## Problem: hydrogen atoms reducing Cr₂O₃

A gas containing H, H₂ and H₂O flows over a model oxide with the formula Cr₂O₃. The solid exchanges hydrogen with the gas as atoms, and this exchange is at equilibrium. Water leaves and returns as molecules. Uptake and release of H₂ at the solid, recombination of H, and all reactions within the gas are blocked.

The gases are ideal and have the temperature of the solids. Cr and Cr₂O₃ are pure, separate phases, whose molar Gibbs energies are taken at their standard values.

| Quantity | Value |
|---|---|
| Temperature $T$ | 800 K |
| Standard pressure $p^\circ$ | 100 kPa |
| Pressure of atoms $p_\mathrm{H}$ | 0.2 Pa |
| Pressure of molecules $p_{\mathrm{H_2}}$ | 100 Pa |
| Pressure of water $p_{\mathrm{H_2O}}$ | 0.5 Pa |
| H₂ → 2 H, assumed $\Delta G_\mathrm{d}^\circ$ at $T$ | 350 kJ mol⁻¹ |
| Cr₂O₃ + 3 H₂ → 2 Cr + 3 H₂O, assumed $\Delta G_\mathrm{r}^\circ$ at $T$ | 300 kJ mol⁻¹ |

Find:

1. the virtual H₂ pressure set by the atoms;
2. its potential excess over the actual H₂;
3. the direction of the reaction with atoms, compared with that of the reaction with H₂;
4. the atom pressure at which reduction becomes possible.

Because both Gibbs energies are assumed, the numerical results belong to the model.

## Solution

### Result

With $K_\mathrm{d}=(p_\mathrm{H}^2/p_{\mathrm{H_2}})_\mathrm{eq}$, which has the dimension of pressure,

$$p_{\mathrm{H_2,virt}}=\frac{p_\mathrm{H}^2}{K_\mathrm{d}(T)},\qquad
\Delta\mu=RT\ln\frac{p_\mathrm{H}^2}{K_\mathrm{d}\,p_{\mathrm{H_2}}}\quad\text{per mole of H}_2 .$$

The virtual pressure is 2.85 × 10¹⁶ Pa and the excess is 221 kJ mol⁻¹. The atoms can reduce the model oxide, while H₂ at its actual pressure cannot. The threshold is $p_\mathrm{H}^{*}$ = 1.54 × 10⁻⁶ Pa.

### Derivation

**Dissociation constant.** Each gas has $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$. Consider a separate mixture of $2\xi$ mol H and $(1-\xi)$ mol H₂ at fixed temperature and total pressure, in which dissociation is free. Its Gibbs energy obeys

$$\frac{dG}{d\xi}=2\mu_\mathrm{H}-\mu_{\mathrm{H_2}} .$$

At equilibrium this derivative vanishes, so

$$K_\mathrm{d}=p^\circ\exp\!\left(-\frac{\Delta G_\mathrm{d}^\circ}{RT}\right),\qquad \Delta G_\mathrm{d}^\circ=2\mu_\mathrm{H}^\circ-\mu_{\mathrm{H_2}}^\circ .$$

**Virtual pressure.** Atom exchange gives hydrogen in the solid the potential $\mu_\mathrm{H}$ of the gas atoms. The virtual pressure is that of an ideal H₂ gas at $T$ which would impose the same potential:

$$\mu_{\mathrm{H_2}}^\circ+RT\ln\frac{p_{\mathrm{H_2,virt}}}{p^\circ}
=2\mu_\mathrm{H}^\circ+2RT\ln\frac{p_\mathrm{H}}{p^\circ}.$$

Solving for $p_{\mathrm{H_2,virt}}$ gives $p_\mathrm{H}^2/K_\mathrm{d}$. It expresses a chemical potential and is not a mechanical load on the solid. Subtracting the potential of the actual H₂ gives $\Delta\mu=RT\ln(p_{\mathrm{H_2,virt}}/p_{\mathrm{H_2}})$, the stated excess.

**Reduction.** The reaction with atoms is Cr₂O₃ + 6 H → 2 Cr + 3 H₂O. Since $6\mu_\mathrm{H}=3\mu_{\mathrm{H_2}}(p_{\mathrm{H_2,virt}})$, its Gibbs energy per mole of Cr₂O₃ is

$$\Delta G_\mathrm{at}=\Delta G_\mathrm{r}^\circ+3RT\ln\frac{p_{\mathrm{H_2O}}}{p_{\mathrm{H_2,virt}}} .$$

For the reaction with H₂, the actual pressure replaces the virtual one:

$$\Delta G_\mathrm{mol}=\Delta G_\mathrm{r}^\circ+3RT\ln\frac{p_{\mathrm{H_2O}}}{p_{\mathrm{H_2}}},\qquad
\Delta G_\mathrm{at}=\Delta G_\mathrm{mol}-3\Delta\mu .$$

Setting $\Delta G_\mathrm{at}=0$ gives the threshold

$$p_\mathrm{H}^{*}=\sqrt{K_\mathrm{d}\,p_{\mathrm{H_2O}}\exp\!\left(\frac{\Delta G_\mathrm{r}^\circ}{3RT}\right)} .$$

### Numerical evaluation

The thermal energy is $RT$ = (8.3145 J mol⁻¹ K⁻¹)(800 K) = 6.6516 kJ mol⁻¹.

**1. Virtual pressure.** The exponent is $\Delta G_\mathrm{d}^\circ/RT$ = (350 kJ mol⁻¹)/(6.6516 kJ mol⁻¹) = 52.619. Hence

$K_\mathrm{d}$ = (100 kPa) exp(−52.619) = 1.41 × 10⁻¹⁸ Pa,

$p_{\mathrm{H_2,virt}}$ = (0.2 Pa)²/(1.41 × 10⁻¹⁸ Pa) = 2.85 × 10¹⁶ Pa.

**2. Potential excess.**

$\Delta\mu$ = (6.6516 kJ mol⁻¹) ln[(2.85 × 10¹⁶ Pa)/(100 Pa)] = 221 kJ mol⁻¹ of H₂.

**3. Direction.** Per mole of Cr₂O₃,

$\Delta G_\mathrm{mol}$ = 300 kJ mol⁻¹ + 3(6.6516 kJ mol⁻¹) ln[(0.5 Pa)/(100 Pa)] = 194 kJ mol⁻¹,

$\Delta G_\mathrm{at}$ = 300 kJ mol⁻¹ + 3(6.6516 kJ mol⁻¹) ln[(0.5 Pa)/(2.85 × 10¹⁶ Pa)] = −470 kJ mol⁻¹.

The first is positive and the second negative: reduction is forbidden with H₂ and allowed with H. These signs fix the direction, not the rate.

**4. Threshold.** With $\Delta G_\mathrm{r}^\circ/(3RT)$ = 15.034,

$p_\mathrm{H}^{*}$ = [(1.41 × 10⁻¹⁸ Pa)(0.5 Pa) exp(15.034)]$^{1/2}$ = 1.54 × 10⁻⁶ Pa.

The given atom pressure exceeds this threshold, in agreement with the negative $\Delta G_\mathrm{at}$.

Reduction with H becomes possible above $p_\mathrm{H}^{*}$, whereas reduction with H₂ remains forbidden at every atom pressure shown. The figure plots $\Delta G_\mathrm{at}$ and $\Delta G_\mathrm{mol}$ against $p_\mathrm{H}$, with $T$ = 800 K, $p_\mathrm{H_2}$ = 100 Pa and $p_\mathrm{H_2O}$ = 0.5 Pa held fixed. The line for the atoms falls through zero at the threshold, while that for H₂ stays constant and positive.

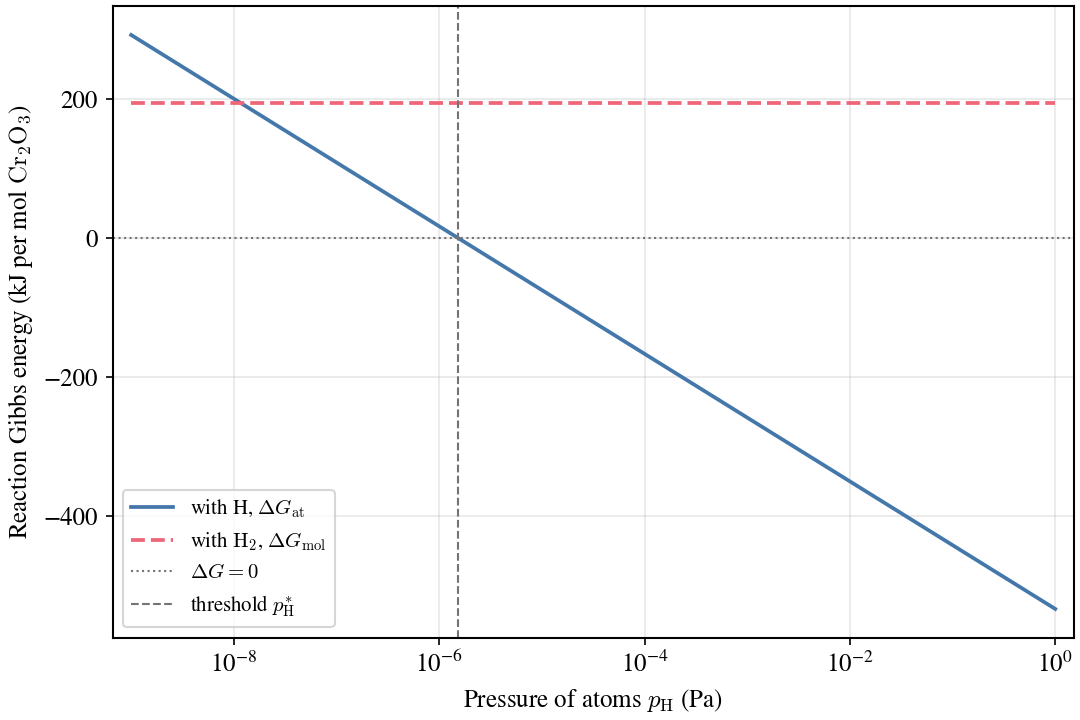

